# Apparent current exponent for void nucleation followed by growth

**Problem.** An Al(Cu) line lies on a continuous, redundant TiN layer and carries a constant current. A void nucleates at the cathode end and then grows until the resistance has risen by a set amount. Derive the lifetime $t_f$ as a function of the current density $j$, and find the local Black exponent

$$n(j)=-\left(\frac{\partial\ln t_f}{\partial\ln j}\right)_T . \tag{1}$$

For a power law $t_f\propto j^{-n}$, definition (1) returns the constant exponent. For any other law it gives the negative slope of the lifetime curve on logarithmic axes.

## Premises and conventions

1. **Geometry.** The Al(Cu) layer is semi-infinite, $x\ge 0$, with width $w$, thickness $h$ and resistivity $\rho$. The TiN layer has the same width, thickness $h_s$ and resistivity $\rho_s$. Electrons flow toward $+x$, and no atoms cross the cathode end $x=0$. The symbol $j>0$ is the magnitude of the current density in the intact Al(Cu).
2. **Temperature and coefficients.** The temperature $T$ is uniform, constant and independent of $j$. Atoms of volume $\Omega$ move along the Al(Cu) with one effective diffusivity $D$, which includes any effect of the copper. The TiN does not migrate. All material parameters and both failure thresholds are independent of position, time, stress and $j$.
3. **Forces.** The electron wind pushes each atom toward $+x$ with the force $Z^*e\rho j$, where $e$ is the elementary charge and $Z^*>0$ is the magnitude of the effective charge number. The hydrostatic stress $\sigma$ is positive in tension, and the chemical potential of an atom is $\mu=\mu_0-\Omega\sigma$.
4. **Elastic response.** The number density $N$ of atoms in the confined line changes with stress as $dN=-d\sigma/(\Omega B)$, where $B$ is an effective modulus. The theory is linear in $\sigma/B$, so $N=1/\Omega$ in the flux. The line is free of stress at $t=0$.
5. **Nucleation.** A void of zero length forms when the tension first reaches a critical value $\sigma_c$.
6. **Growth.** The void spans the Al(Cu) cross-section. Its edge is driven by the wind force alone: the stress gradient at the edge is set to zero.
7. **Failure.** The TiN carries the whole current past the void, and each section of the line has the resistance of a uniform conductor. The line fails when its resistance has risen by $\Delta R_c$.

## Step 1. The stress equation

The force on an atom is the wind force plus $-\partial\mu/\partial x=\Omega\,\partial\sigma/\partial x$. By the Einstein relation the mobility is $D/k_BT$, with $k_B$ the Boltzmann constant. The flux of atoms is the product of density, mobility and force:

$$J=\frac{D}{k_BT}\left(G+\frac{\partial\sigma}{\partial x}\right),\qquad G=\frac{Z^*e\rho j}{\Omega}. \tag{2}$$

Conservation of atoms reads $\partial N/\partial t=-\partial J/\partial x$. With premise 4 it becomes $\partial\sigma/\partial t=\Omega B\,\partial J/\partial x$. Since $G$ does not depend on $x$, inserting (2) gives Korhonen's equation,

$$\frac{\partial\sigma}{\partial t}=\kappa\,\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{k_BT}. \tag{3}$$

Before nucleation the blocking end requires $J(0,t)=0$, that is, $\partial\sigma/\partial x=-G$ at $x=0$. The other conditions are $\sigma(x,0)=0$ and $\sigma\to0$ as $x\to\infty$.

## Step 2. The nucleation time

Put $u=G+\partial\sigma/\partial x$. Differentiating (3) with respect to $x$ shows that $u$ obeys the same diffusion equation, with $u(0,t)=0$ and $u(x,0)=G$. The solution is

$$u=G\,\operatorname{erf}\xi,\qquad \xi=\frac{x}{2\sqrt{\kappa t}} .$$

It meets both conditions, and $\partial u/\partial t$ and $\kappa\,\partial^2u/\partial x^2$ are each equal to $-G\xi e^{-\xi^2}/(\sqrt\pi\,t)$.

It follows that $\partial\sigma/\partial x=-G\operatorname{erfc}\xi$. Integrate inward from infinity, where the stress vanishes, and use integration by parts:

$$\sigma(x,t)=2G\sqrt{\kappa t}\int_\xi^\infty\operatorname{erfc}z\,dz=2G\sqrt{\kappa t}\left(\frac{e^{-\xi^2}}{\sqrt\pi}-\xi\operatorname{erfc}\xi\right). \tag{4}$$

The gradient is negative, so the tension is greatest at the cathode end, where

$$\sigma(0,t)=2G\sqrt{\frac{\kappa t}{\pi}} .$$

By premise 5 the void forms there when this equals $\sigma_c$, at the time $t_{\rm nuc}=\pi\sigma_c^2/(4\kappa G^2)$. Substituting $G$ and $\kappa$ gives

$$t_{\rm nuc}=\frac{A}{j^2},\qquad A=\frac{\pi\sigma_c^2\,\Omega\,k_BT}{4DB\,(Z^*e\rho)^2}. \tag{5}$$

The inverse square arises because the stress grows as $j\sqrt t$ and has to reach a fixed threshold.

## Step 3. The growth time

Atoms leave the void edge with the flux $J$, and each takes away a volume $\Omega$. The void length $\ell$ therefore increases at the rate $\Omega J$. By premise 6 the gradient term in (2) is absent at the edge, so

$$\frac{d\ell}{dt}=v=\frac{DZ^*e\rho j}{k_BT},\qquad \ell=v\,(t-t_{\rm nuc}). \tag{6}$$

The role of premise 6 follows from a volume balance. Far from the cathode the line carries away a volume $vt$ per unit cross-section. This is supplied by the void and by elastic strain:

$$\ell+\frac1B\int\sigma\,dx=vt .$$

At nucleation the strain term equals $vt_{\rm nuc}$, and (6) keeps it at that value. A release of part of it into the void would make $\ell$ larger and failure earlier. The simple addition of the two stages in Step 4 thus rests on premise 6.

Next, convert the failure criterion into a void length. The resistances per unit length of the voided section and of the intact two-layer stack are

$$r_s=\frac{\rho_s}{wh_s},\qquad r_0=\left(\frac{wh}{\rho}+\frac{wh_s}{\rho_s}\right)^{-1}<r_s .$$

A void of length $\ell$ replaces $r_0$ by $r_s$ over that length, so $\Delta R=(r_s-r_0)\,\ell$. Failure occurs at the length

$$\ell_c=\frac{\Delta R_c}{r_s-r_0},$$

which is independent of $j$. The growth stage lasts $t_g=\ell_c/v$, or

$$t_g=\frac{C}{j},\qquad C=\frac{\ell_c\,k_BT}{DZ^*e\rho}. \tag{7}$$

## Step 4. The lifetime and its exponent

Growth begins when nucleation is complete, so

$$t_f=t_{\rm nuc}+t_g=\frac{A}{j^2}+\frac{C}{j}. \tag{8}$$

By premise 2, $A$ and $C$ are positive constants at fixed $T$. Differentiation gives

$$-j\,\frac{\partial t_f}{\partial j}=\frac{2A}{j^2}+\frac{C}{j}=2t_{\rm nuc}+t_g=t_f+t_{\rm nuc}.$$

Dividing by $t_f$ and using (1) yields the result:

$$\boxed{\,n=1+\frac{t_{\rm nuc}}{t_f}\,} \tag{9}$$

The exponent is the mean of the values 2 and 1, weighted by the fractions of the lifetime spent in nucleation and in growth. Both stages take a positive time, so $0<t_{\rm nuc}/t_f<1$ and $1<n<2$.

## Step 5. Crossover and limits

The two stages last equally long at the current density

$$j^*=\frac AC=\frac{\pi\sigma_c^2\,\Omega}{4BZ^*e\rho\,\ell_c}. \tag{10}$$

The diffusivity and the explicit factor $k_BT$ cancel in this ratio. Since $t_g/t_{\rm nuc}=j/j^*$, equation (9) becomes

$$n=1+\frac{1}{1+j/j^*}. \tag{11}$$

- For $j/j^*\to0$, nucleation takes up the lifetime and $n\to2$.
- At $j=j^*$, the exponent is $n=3/2$.
- For $j/j^*\to\infty$, growth takes up the lifetime and $n\to1$.

Differentiating (11) gives

$$\frac{dn}{d\ln j}=-\frac{j/j^*}{(1+j/j^*)^2}=-(n-1)(2-n)<0, \tag{12}$$

so the exponent falls steadily as the current density rises. By (10), a larger permitted resistance rise increases $\ell_c$ and lowers $j^*$, and by (11) it lowers $n$ at a given $j$. The apparent exponent therefore depends on the failure criterion as well as on the metal.

## Step 6. The exponent from two test currents

A power law drawn through the lifetimes at $j_1<j_2$ has the exponent

$$\bar n=\frac{\ln[t_f(j_1)/t_f(j_2)]}{\ln(j_2/j_1)}=\frac{1}{\ln(j_2/j_1)}\int_{j_1}^{j_2}n(j)\,\frac{dj}{j}, \tag{13}$$

where the second form follows by integrating (1). It is the average of $n$ over $\ln j$, so (12) implies $n(j_2)<\bar n<n(j_1)$.

Now take an operating current density $j_u<j_1$ at the same temperature. Integrating (1) again,

$$\ln\frac{t_f(j_u)}{t_f(j_1)}=\int_{j_u}^{j_1}n(j)\,\frac{dj}{j}.$$

Throughout this interval $\bar n<n(j)<2$. Hence

$$t_f(j_1)\left(\frac{j_1}{j_u}\right)^{\bar n}<t_f(j_u)<t_f(j_1)\left(\frac{j_1}{j_u}\right)^{2}. \tag{14}$$

Under the premises, extrapolation with the fitted exponent underestimates the lifetime at the lower current, and extrapolation with the exponent 2 overestimates it.

## Numerical illustration

Take a model Al(Cu) line on TiN at $T$ = 500 K, with $w$ = 500 nm, $h$ = 500 nm and $h_s$ = 50 nm. Failure is defined by $\Delta R_c$ = 20 Ω. The following parameters are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Diffusivity $D$ | 1.0 × 10⁻¹⁶ m²/s |
| Effective charge number $Z^*$ | 4 |
| Atomic volume $\Omega$ | 0.017 nm³ |
| Al(Cu) resistivity $\rho$ | 5.0 × 10⁻⁸ Ω m |
| TiN resistivity $\rho_s$ | 2.0 × 10⁻⁶ Ω m |
| Critical stress $\sigma_c$ | 400 MPa |

As a further assumption, $B$ is set equal to the room-temperature bulk modulus of aluminium, $(C_{11}+2C_{12})/3$. The compiled elastic constants $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa (listed by Blaschke) give $B$ = 75.9 GPa.

Then $\kappa$ = 1.87 × 10⁻¹⁴ m²/s and $r_s-r_0$ = 7.98 × 10⁷ Ω/m, so that $\ell_c$ = 251 nm. Equations (5), (7) and (10) give

- $A$ = 1.89 × 10¹⁶ s (A/cm²)²,
- $C$ = 5.40 × 10¹⁰ s (A/cm²),
- $j^*$ = 3.51 × 10⁵ A/cm².

Equations (8) and (9) give the following values at an operating point $j_u$, at the crossover and at two test points $j_1$ and $j_2$.

| Point | $j$ (A/cm²) | $t_{\rm nuc}$ (s) | $t_g$ (s) | $t_f$ (s) | $n$ |
|---|---|---|---|---|---|
| $j_u$ | 1.00 × 10⁵ | 1.89 × 10⁶ | 5.40 × 10⁵ | 2.43 × 10⁶ | 1.78 |
| $j^*$ | 3.51 × 10⁵ | 1.54 × 10⁵ | 1.54 × 10⁵ | 3.08 × 10⁵ | 1.50 |
| $j_1$ | 1.00 × 10⁶ | 1.89 × 10⁴ | 5.40 × 10⁴ | 7.29 × 10⁴ | 1.26 |
| $j_2$ | 2.00 × 10⁶ | 4730 | 2.70 × 10⁴ | 3.17 × 10⁴ | 1.15 |

Growth is the longer stage at both test points, and (13) gives the fitted exponent $\bar n$ = 1.20. At the operating point nucleation is the longer stage, and the local exponent is 1.78.

Extrapolating from $j_1$ to $j_u$ with $\bar n$ predicts 1.16 × 10⁶ s, which is 0.48 times the model lifetime. Extrapolating with the exponent 2 predicts 7.29 × 10⁶ s, which is 3.0 times the model lifetime. The lifetime itself, 2.43 × 10⁶ s, lies between the two, as (14) requires.

The model lifetime (8) at $T$ = 500 K is compared below with the two power laws drawn through $t_f(j_1)$, one with the fitted exponent $\bar n$ = 1.20 and one with the exponent 2; the points mark $j_u$, $j_1$ and $j_2$ from left to right. The fitted law follows the model closely between the two test points. Toward lower currents the model curve steepens as nucleation takes up more of the lifetime, so it rises above the fitted law while staying below the law with exponent 2.

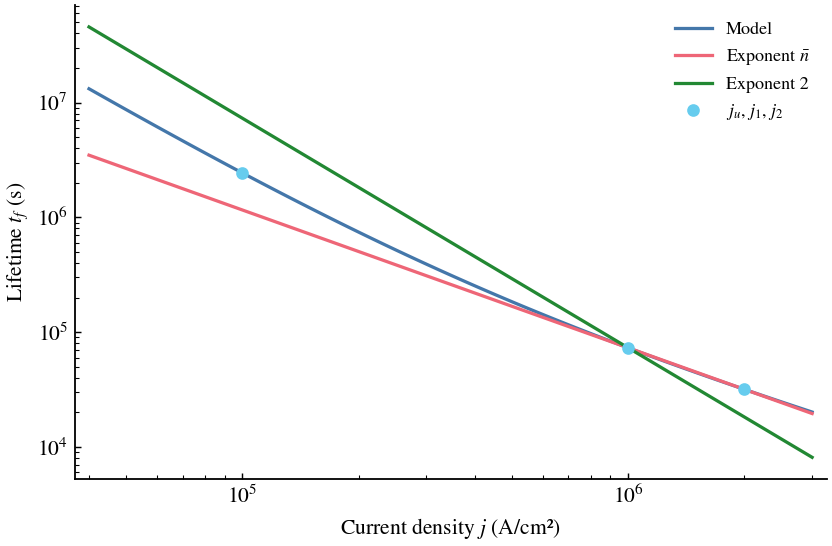

